# Depth and doping from the first and second harmonics of a current-driven depletion layer

## Problem

A Schottky contact of area $A$ lies on an n-type epitaxial layer with net donor density $N(x)$, where $x$ is the distance from the contact. A constant reverse bias holds the layer in depletion to a mean depth $W_0$. A source adds the alternating current $I_0\sin\omega t$.

(a) Find the change $\delta V$ of the voltage for a small change $\delta Q$ of the depletion charge, to second order.

(b) Find the amplitudes $V_1$ and $V_2$ of the voltage at $\omega$ and $2\omega$, and solve them for $W_0$ and $N(W_0)$.

(c) Relate $V_2$ to the slope of $1/C^2$ against voltage.

(d) Find the leading corrections for doping that varies within the swept layer.

(e) Evaluate the depth and the density for an n-GaAs layer driven at 5 MHz.

## Premises and conventions

1. The geometry is one-dimensional and the permittivity $\varepsilon=\varepsilon_r\varepsilon_0$ is uniform.
2. The depletion approximation holds: the space charge density is $qN(x)$ for $0<x<W$ and zero for $x>W$, and the field vanishes at $x=W$. Here $q>0$ is the elementary charge.
3. The donors in the depleted layer are fully ionised, and there are no traps whose charge changes during the cycle.
4. The depletion edge follows the charge without delay. Leakage current, series resistance and parallel stray capacitance are zero.
5. The source imposes the alternating current at every instant. No current at $2\omega$ therefore flows, whatever voltage appears at that frequency.
6. $N$ is positive and continuous near $W_0$. Part (d) also takes it to be twice continuously differentiable there.

$Q$ denotes the positive donor charge in the depleted layer. $V$ denotes the potential at the depletion edge minus the potential at the contact, which is the built-in potential plus the reverse bias. The built-in potential is constant, so a change of $V$ is a change of the reverse bias. The current is counted positive when it increases $Q$. All harmonic amplitudes are peak values.

## (a) Voltage as a function of charge

**Charge.** Adding the donor charge from the contact to the edge gives

$$Q(W)=qA\int_0^W N(x)\,dx,\qquad \frac{dQ}{dW}=qA\,N(W).$$

Since $N(W)>0$, the charge increases with $W$, and $W$ may be regarded as a function of $Q$.

**Field.** Gauss's law reads $dE/dx=qN(x)/\varepsilon$ in the depleted layer. Integration from $x$ to $W$, with $E(W)=0$, gives

$$E(x)=-\frac{q}{\varepsilon}\int_x^W N(y)\,dy.$$

**Voltage.** The potential difference is minus the integral of the field:

$$V=-\int_0^W E(x)\,dx=\frac{q}{\varepsilon}\int_0^W\!\int_x^W N(y)\,dy\,dx.$$

The region of integration is $0<x<y<W$. Exchanging the order lets $x$ run from $0$ to $y$, which produces a factor $y$:

$$V(W)=\frac{q}{\varepsilon}\int_0^W y\,N(y)\,dy,\qquad \frac{dV}{dW}=\frac{q}{\varepsilon}\,W N(W).$$

**First derivative.** Dividing the two derivatives with respect to $W$ cancels the density:

$$\frac{dV}{dQ}=\frac{dV/dW}{dQ/dW}=\frac{W}{\varepsilon A}.$$

The linear response thus depends on the depth of the edge and not on the doping profile in front of it.

**Second derivative.** The first derivative depends on $Q$ through $W$, and $dW/dQ=1/[qA\,N(W)]$. Hence

$$\frac{d^2V}{dQ^2}=\frac{1}{\varepsilon A}\frac{dW}{dQ}=\frac{1}{q\varepsilon A^2N(W)}.$$

**Expansion.** Let $Q_0$ be the charge at which $W=W_0$, and put $\delta Q=Q-Q_0$ and $\delta V=V(Q)-V(Q_0)$. Taylor's theorem gives, to second order,

$$\boxed{\;\delta V=\frac{W_0}{\varepsilon A}\,\delta Q+\frac{\delta Q^2}{2q\varepsilon A^2N(W_0)}\;}$$

The linear term carries the depth, and the quadratic term carries the reciprocal density at that depth.

## (b) Harmonics under current drive

**Charge swing.** With zero leakage, all of the alternating current changes the depletion charge:

$$\frac{d(\delta Q)}{dt}=I_0\sin\omega t.$$

Let $Q_0$ be the mean charge over a cycle. The constant of integration is then zero, and

$$\delta Q=-Q_1\cos\omega t,\qquad Q_1=\frac{I_0}{\omega}.$$

**Voltage.** Insert this into the expansion and use $\cos^2\omega t=\tfrac12(1+\cos2\omega t)$:

$$\delta V=-\frac{I_0W_0}{\omega\varepsilon A}\cos\omega t+\frac{I_0^2}{4\omega^2q\varepsilon A^2N(W_0)}\left(1+\cos2\omega t\right).$$

The factor 4 in the second term is the product of the 2 from Taylor's theorem and the 2 from the squared cosine. The amplitudes are

$$\boxed{\;V_1=\frac{I_0W_0}{\omega\varepsilon A},\qquad V_2=\frac{I_0^2}{4\omega^2q\varepsilon A^2N(W_0)}\;}$$

Since $-\cos\omega t=\sin(\omega t-\pi/2)$, the fundamental voltage lags the current by a quarter of a period.

**Inversion.** Solving each amplitude for its unknown gives

$$\boxed{\;W_0=\frac{\varepsilon A\omega V_1}{I_0},\qquad \frac{1}{N(W_0)}=\frac{4\omega^2q\varepsilon A^2V_2}{I_0^2}\;}$$

At fixed $I_0$ and $\omega$, the depth is proportional to $V_1$ and the reciprocal density is proportional to $V_2$. Stepping the reverse bias moves $W_0$, so the pairs $(V_1,V_2)$ trace $1/N$ against depth without numerical differentiation.

**Motion of the edge.** To first order, the edge moves by $\delta W=\delta Q/[qA\,N(W_0)]$. Its amplitude is

$$\Delta W=\frac{I_0}{\omega qA\,N(W_0)}.$$

In terms of this length the amplitudes become

$$V_1=\frac{qN(W_0)}{\varepsilon}W_0\,\Delta W,\qquad V_2=\frac{qN(W_0)}{4\varepsilon}\,\Delta W^2,\qquad \frac{V_2}{V_1}=\frac{\Delta W}{4W_0}.$$

The ratio of the two readings therefore gives the edge motion as a fraction of the depth.

**Mean voltage.** The quadratic term also raises the mean voltage by $V_2$ above $V(Q_0)$. Suppose that the bias supply fixes the mean voltage. Without the drive, the edge would then lie at a depth $W_s$ with $V(W_s)=V(W_0)+V_2$. Using $dV/dW=qWN/\varepsilon$, one finds to leading order

$$W_s-W_0=\frac{\varepsilon V_2}{qN(W_0)W_0}=\frac{\Delta W^2}{4W_0}.$$

The depth obtained from $V_1$ is $W_0$, the depth at the mean charge during the drive.

## (c) Relation to the capacitance slope

The differential capacitance is $C=dQ/dV=\varepsilon A/W$. Differentiating $1/C^2=W^2/(\varepsilon A)^2$ with respect to voltage gives

$$\frac{d}{dV}\frac{1}{C^2}=\frac{2W}{\varepsilon^2A^2}\frac{dW}{dV}=\frac{2W}{\varepsilon^2A^2}\,\frac{\varepsilon}{qWN(W)}=\frac{2}{q\varepsilon A^2N(W)}.$$

Comparison with $V_2$ yields

$$V_2=\frac{I_0^2}{8\omega^2}\left.\frac{d}{dV}\frac{1}{C^2}\right|_{W_0}.$$

The second harmonic at one bias thus measures the slope that a capacitance-voltage profile obtains by differentiating readings at several biases. Both procedures give the same $N(W_0)$ under the stated premises.

## (d) Doping within the swept layer

**Uniform swept layer.** Let $N$ be constant for $W_0-\Delta W\le x\le W_0+\Delta W$, with $\Delta W<W_0$. The second derivative of $V$ with respect to $Q$ is then constant throughout the cycle, and all higher derivatives vanish. The quadratic expansion has no remainder, so the expressions for $V_1$ and $V_2$ hold without a small-swing approximation. The doping between the contact and $W_0-\Delta W$ may have any profile.

**Varying density.** Write $u(W)=1/N(W)$, and let a prime denote $d/dW$. Since $dW/dQ=u/(qA)$, two further differentiations give

$$\frac{d^3V}{dQ^3}=\frac{u\,u'}{q^2\varepsilon A^3},\qquad \frac{d^4V}{dQ^4}=\frac{u\,(u\,u')'}{q^3\varepsilon A^4}.$$

The required powers of the cosine are

$$\cos^3\theta=\tfrac34\cos\theta+\tfrac14\cos3\theta,\qquad \cos^4\theta=\tfrac38+\tfrac12\cos2\theta+\tfrac18\cos4\theta.$$

The cubic Taylor term has coefficient $1/6$ and adds to the fundamental. The quartic term has coefficient $1/24$ and adds to the second harmonic. With $\theta=\omega t$ and $\delta Q=-Q_1\cos\theta$, the amplitudes become

$$V_1=Q_1\frac{dV}{dQ}+\frac{Q_1^3}{8}\frac{d^3V}{dQ^3},\qquad V_2=\frac{Q_1^2}{4}\frac{d^2V}{dQ^2}+\frac{Q_1^4}{48}\frac{d^4V}{dQ^4}.$$

All derivatives are taken at $Q_0$. Dividing each added term by its leading term, and using $\Delta W=Q_1u/(qA)$, gives the relative corrections

$$\eta_1=\frac{\Delta W^2}{8W_0}\frac{u'}{u},\qquad \eta_2=\frac{\Delta W^2}{12}\frac{(u\,u')'}{u^2}.$$

The amplitudes are the results of part (b) multiplied by $1+\eta_1$ and $1+\eta_2$. Both corrections are proportional to $I_0^2$, so halving the current reduces each of them by a factor of 4.

**Exponential profile.** Near the edge let $N(x)=N(W_0)\,e^{-(x-W_0)/L}$, with $L>0$ and $\Delta W<L$. Then $u'=u/L$ and $(u\,u')'=2u^2/L^2$, so that

$$\eta_1=\frac{\Delta W^2}{8W_0L},\qquad \eta_2=\frac{\Delta W^2}{6L^2}.$$

Both corrections are positive. For this profile the formulas of part (b) therefore return too large a depth and too small a density, to the order considered.

## (e) Numerical illustration: n-GaAs at 5 MHz

**Data.** The contact is a circle of diameter $d=$ 0.5 mm. The current amplitude is $I_0=$ 0.1 mA. The given peak readings are $V_1=$ 71.0 mV at 5 MHz and $V_2=$ 0.360 mV at 10.0 MHz. The relative permittivity is taken as the static dielectric constant of GaAs at 300 K, $\varepsilon_r=$ 12.87 (compiled value, Rakita 2019). The layer is first taken to be uniformly doped over the swept depths.

**Auxiliary quantities.**

- Angular frequency: $\omega=2\pi f=$ 3.14 × 10⁷ $\mathrm{s^{-1}}$.
- Contact area: $A=\pi d^2/4=$ 0.196 $\mathrm{mm^2}$.
- Permittivity: $\varepsilon=\varepsilon_r\varepsilon_0=$ 1.14 × 10⁻¹⁰ F/m.
- Charge amplitude: $Q_1=I_0/\omega=$ 3.18 pC.

**Depth.** The fundamental gives

$$W_0=\frac{\varepsilon A\omega V_1}{I_0},$$

which is 499 nm. The corresponding capacitance $\varepsilon A/W_0$ is 44.8 pF.

**Density.** The second harmonic gives

$$N(W_0)=\frac{I_0^2}{4\omega^2q\varepsilon A^2V_2},$$

which is 1.00 × 10¹⁶ $\mathrm{cm^{-3}}$.

**Edge motion.** With this density, $\Delta W=I_0/(\omega qAN)$ is 10.1 nm. The ratio $\Delta W/(4W_0)$ is 0.00507, equal to the ratio $V_2/V_1$ of the readings. If the bias supply fixes the mean voltage, the edge without the drive lies deeper by $\Delta W^2/(4W_0)=$ 0.051 nm.

**Effect of a doping gradient.** Now consider a model layer with the same $W_0$ and the same density at $W_0$, but with an exponential decrease over an assumed length $L=$ 100 nm. The corrections of part (d) are $\eta_1=$ 0.026 % for the depth and $\eta_2=$ 0.17 % for the reciprocal density. In this model, both formulas of part (b) return their quantities to better than one percent.

$L$, the length of the exponential decrease, is varied in the plot of the relative corrections to $V_1$ and $V_2$, with $W_0=$ 499 nm and $\Delta W=$ 10.1 nm held fixed. The full curves follow from the harmonics of the exact voltage for the exponential profile, and the others are the leading terms $\eta_1$ and $\eta_2$. Both corrections fall as $L$ grows, that of $V_2$ is the larger throughout the range shown, and the leading terms become too small as $L$ approaches $\Delta W$.

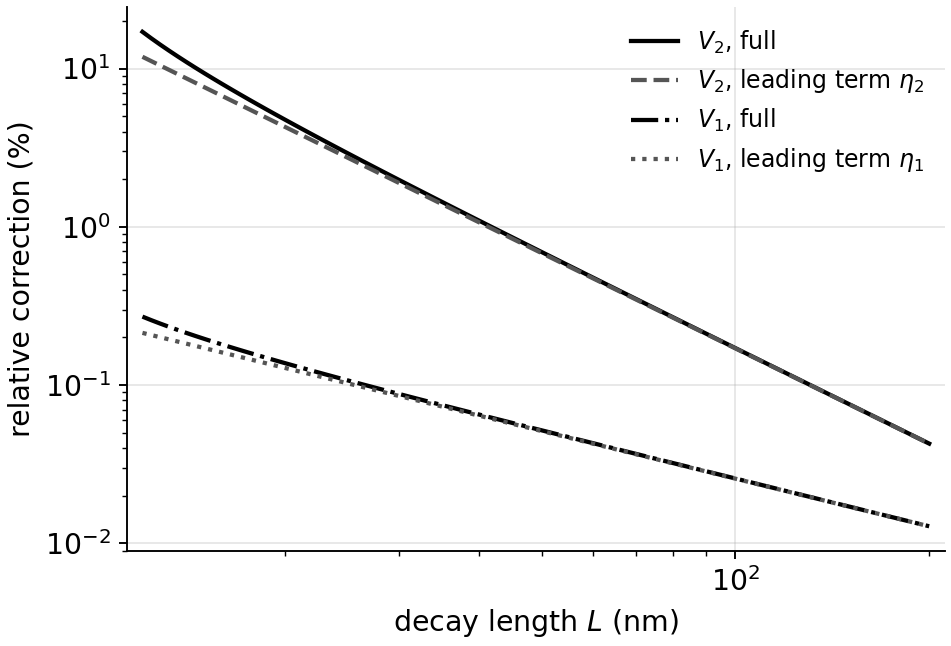

**Answer.** For the uniformly doped swept layer, the two readings give a depletion depth of 499 nm and a net donor density of 1.00 × 10¹⁶ $\mathrm{cm^{-3}}$ at that depth.